APPENDIX: RESPONSE OF THE SPIN SPLITTING IN A WURTZITE CONDUCTION BAND

Question

An electron in a model of the ZnO conduction band moves perpendicular to the c axis (z) with spin-independent kinetic energy E = 15 meV. Predict how its spin splitting responds when one condition is changed:
(a) E is quadrupled;
(b) k is tilted towards c at fixed E until kz = k⊥;
(c) the linear coefficient α is halved;
(d) the Γ7 band is replaced by a Γ9 band.

Governing result

Near Γ the point group is C6v. Time reversal makes the spin term of a Kramers doublet odd in k. A σz term through third order would need kz, kz³ or kz k⊥² to satisfy the sixfold rotation. Reflection in a plane containing c preserves these polynomials but reverses σz, so the term is forbidden.

The band is taken as Γ7, with angular momentum ±1/2 about c. A rotation by π/3 multiplies its off-diagonal element by exp(−iπ/3), as it does k₋ = kx − i ky. Through third order this leaves k₋, k₋kz² and k₋k⊥², and the reflection fixes their phase:

H = [α + γ(b kz² − k⊥²)](σx ky − σy kx).

The last bracket has eigenvalues ±k⊥. With S the energy of the + state minus that of the − state,

S = 2k⊥[α + γ(b kz² − k⊥²)].

S vanishes along c and on the surface α + γ(b kz² − k⊥²) = 0.

The assumed parameters are α = 1 meV Å, γ = 300 meV Å³ and b = 4. The compiled mass m = 0.24 mₑ (Karazhanov 2005) is assumed isotropic, so k = √(2mE)/ħ = 0.0307 Å⁻¹. The starting value is S₀ = 2k(α − γk²) = 0.0441 meV.

Reasoning

(a) k doubles. The linear part of S doubles, but the opposing cubic part grows eightfold. S changes sign if the zero at k⊥² = α/γ is crossed.

(b) k⊥ falls by √2, which lowers S. The bracket rises from α − γk² to α + γk²(b − 1)/2. S grows if the bracket gains more than a factor √2.

(c) The cubic part is not halved, so S = S₀/2 − γk³: more than half of the splitting is lost.

(d) Γ9 has angular momentum ±3/2, and the rotation multiplies its off-diagonal element by −1. Linear terms acquire exp(±iπ/3) and are forbidden; k₊³ and k₋³ are allowed, with k₊ = kx + i ky. The σz argument is unchanged. The splitting therefore starts at third order in k⊥.

Calculation

(a) The zero lies at E = ħ²α/(2mγ) = 52.9 meV, between the old and new energies. S becomes −0.0165 meV: the spin order reverses and the magnitude falls.

(b) The bracket grows by a factor 1.99, which exceeds √2. S rises to 0.0620 meV, although k⊥ has decreased. Tilting k fully onto c would give zero.

(c) S falls to 0.0133 meV, a fraction 0.302 of S₀, with its sign unchanged.

Halving α lowers S at every nonzero energy and moves its change of sign from 52.9 meV to 26.5 meV, as the plot of S against E shows for k perpendicular to c, with γ = 300 meV Å³ and m = 0.24 mₑ held fixed. At the starting energy of 15 meV both splittings are positive; at the quadrupled energy of 60 meV both are negative.

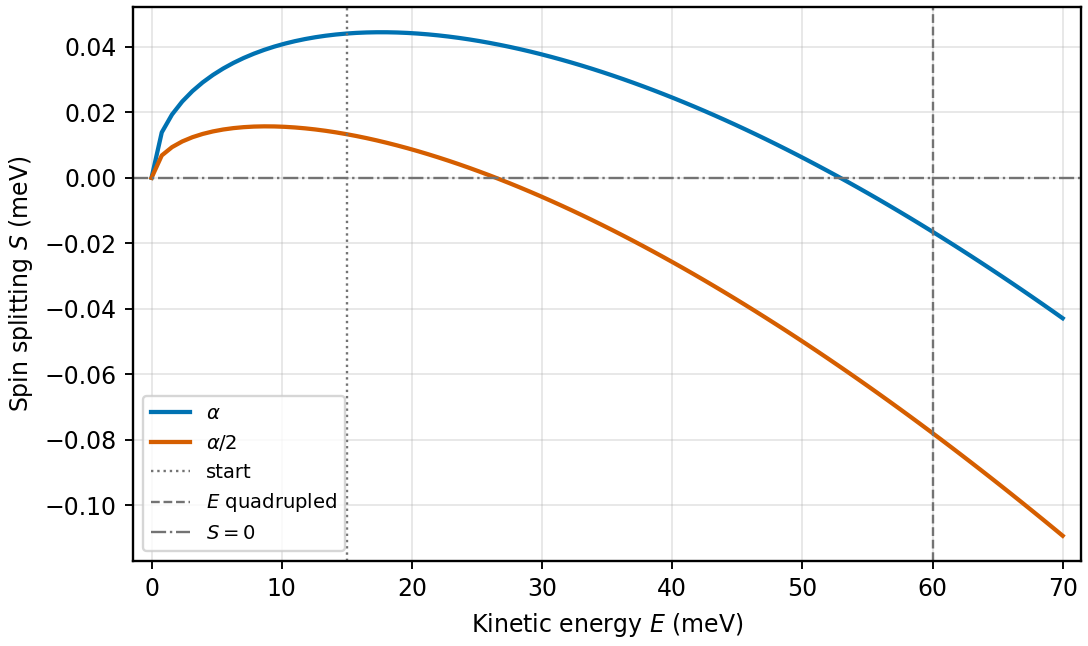

(d) The size at one k requires the cubic coefficients of the Γ9 band, but the scaling does not. For motion in a fixed direction perpendicular to c, quartering E halves k⊥ and divides a nonzero cubic splitting by 8. The same change divides the Γ7 splitting by 1.54.